\subsection*{Response of a methyl-carried chain in tetramethylsilane}

Consider a model for the decomposition of the SiC precursor $P=\mathrm{Si(CH_3)_4}$, with attacking radical $b=\mathrm{CH_3}$ and dissociating radical $m=\mathrm{(CH_3)_3SiCH_2}$; the letters also denote concentrations:
\begin{align*}
P &\xrightarrow{k_1} b+\mathrm{Si(CH_3)_3},\\
b+P &\xrightarrow{k_2} \mathrm{CH_4}+m,\\
m &\xrightarrow{k_3} \mathrm{(CH_3)_2SiCH_2}+b.
\end{align*}
Each $\mathrm{Si(CH_3)_3}$ is taken to abstract hydrogen from $P$ at once, forming $m$. Termination events occur at rates $k_{bb}b^2$, $k_{bm}bm$ and $k_{mm}m^2$, each removing two radicals. The gas is uniform, $P$ is held fixed, walls are inert, and rate constants are independent of pressure.

\paragraph{Question.} How does the steady product formation rate $r=k_3m$ respond when $P$, $k_1$, $k_2$ or $k_3$ is doubled, or when the temperature rises from $T=1000$ K by $\Delta T=20$ K at fixed $P$?

\paragraph{Reasoning.} The steady radical balances are
\begin{equation}\label{eq:rh-balance}
\begin{aligned}
k_1P-k_2Pb+k_3m&=2k_{bb}b^2+k_{bm}bm,\\
k_1P+k_2Pb-k_3m&=2k_{mm}m^2+k_{bm}bm.
\end{aligned}
\end{equation}
Their sum gives $k_1P=k_{bb}b^2+k_{bm}bm+k_{mm}m^2$. Their difference gives $k_2Pb-k_3m=k_{mm}m^2-k_{bb}b^2$, whose magnitude therefore cannot exceed $k_1P$. For long chains, $\nu=r/(k_1P)\gg1$, it follows that $r\simeq k_2Pb$. Eliminating $b$ and $m$ with one termination channel retained yields the Rice--Herzfeld orders $3/2$, $1$ and $1/2$:
\begin{equation}\label{eq:rh-orders}
r\simeq\begin{cases}
k_2(k_1/k_{bb})^{1/2}P^{3/2}, & bb,\\
(k_1k_2k_3/k_{bm})^{1/2}P, & bm,\\
k_3(k_1/k_{mm})^{1/2}P^{1/2}, & mm.
\end{cases}
\end{equation}

Doubling $k_1$ thus multiplies $r$ by $\sqrt2$ in each case. Under $bb$ termination, initiation and termination fix $b$: faster abstraction raises $r$ proportionally, while faster dissociation merely lowers $m$. Under $mm$ termination they fix $m$, and the roles reverse. Under $bm$ termination they fix the product $bm$, so each propagation constant enters as a square root.

Assume Arrhenius laws with $E_1=340$, $E_2=50$ and $E_3=150$ kJ/mol, and temperature-independent termination. The three apparent activation energies are $E=E_1/2+E_2$, $(E_1+E_2+E_3)/2$ and $E_1/2+E_3$. Heating multiplies $r$ by $\exp\{E\,\Delta T/[RT(T+\Delta T)]\}$, with $R$ the gas constant; since $E_3>E_2$, the $mm$ case gains most.

\paragraph{Calculation.} Retain all three channels, assuming $k_{bb}=k_{mm}=k_t$ and $k_{bm}=2k_t$. The summed balance gives $b+m=g/k_t$, where $g=(k_1k_tP)^{1/2}$. Equations~\eqref{eq:rh-balance} then become linear and give, for any chain length,
\begin{equation}\label{eq:rh-full}
r=\frac{k_3g}{k_t}\,\frac{k_2P+g}{k_2P+k_3+2g}.
\end{equation}
For long chains, $m/b=x=k_2P/k_3$, the channels contribute in the ratio $1:2x:x^2$, and the local order is
\begin{equation}
n=\frac{\partial\ln r}{\partial\ln P}=\frac12+\frac1{1+x}.
\end{equation}

At $T$, assume $k_1=10^{-4}\ \mathrm{s^{-1}}$, $k_2=10^{-14}\ \mathrm{cm^3\,s^{-1}}$, $k_3=1000\ \mathrm{s^{-1}}$ and $k_t=10^{-11}\ \mathrm{cm^3\,s^{-1}}$. For $P=10^{16}$, $10^{17}$ and $10^{18}\ \mathrm{cm^{-3}}$, the model's chain lengths are 29, 50 and 29. The table gives the factors multiplying $r$, with these three starting states labelled by $x$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & \multicolumn{3}{c}{Predicted, Eq.~\eqref{eq:rh-orders}} & \multicolumn{3}{c}{Calculated, Eq.~\eqref{eq:rh-full}}\\
Change & $bb$ & $bm$ & $mm$ & $x=0.1$ & $x=1$ & $x=10$\\
\hline
$P\to2P$ & 2.83 & 2 & 1.41 & 2.57 & 1.88 & 1.48\\
$k_1\to2k_1$ & 1.41 & 1.41 & 1.41 & 1.43 & 1.41 & 1.41\\
$k_2\to2k_2$ & 2 & 1.41 & 1 & 1.81 & 1.33 & 1.05\\
$k_3\to2k_3$ & 1 & 1.41 & 2 & 1.05 & 1.34 & 1.83\\
$T\to T+\Delta T$ & 1.68 & 1.89 & 2.13 & 1.73 & 1.88 & 2.08\\
\hline
\end{tabular}
\end{center}

The outer states follow the $bb$ and $mm$ predictions within about a tenth. At $x=1$ the order is 1, although $bm$ supplies just half the terminations. There, doubling $P$, $k_2$ or $k_3$ gains less than the $bm$ prediction, because each change shifts termination toward the channel least sensitive to it.

The plot below shows $r$ against $P$ from Eq.~\eqref{eq:rh-full}, together with the three single-channel laws of Eq.~\eqref{eq:rh-orders}, for the rate constants assumed at $T=1000$ K. The full rate bends from the $bb$ line at low $P$ to the $mm$ line at high $P$, passing $x=1$ at $P=1.0 \times 10^{17}\ \mathrm{cm^{-3}}$. There it runs parallel to the $bm$ line but reaches only 0.71 of that rate, so first order appears only as a crossover between the outer regimes.

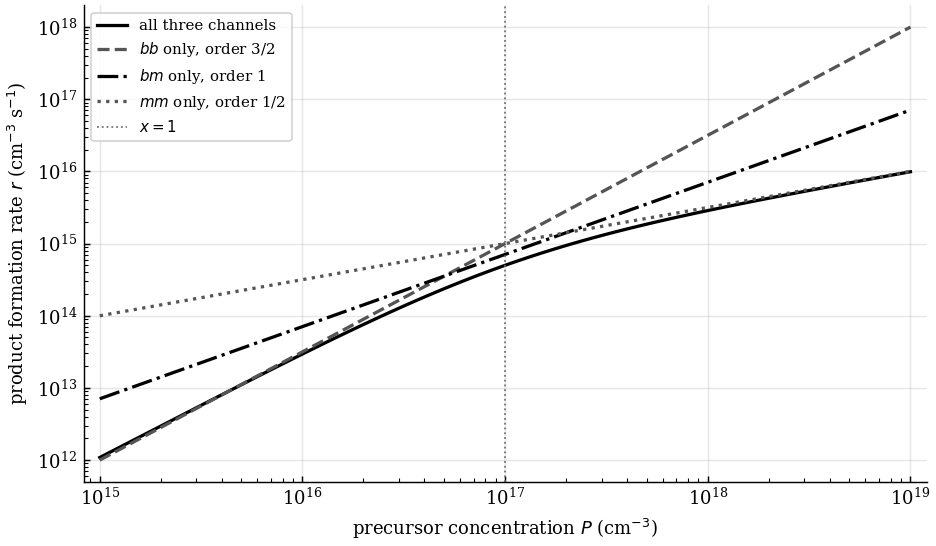

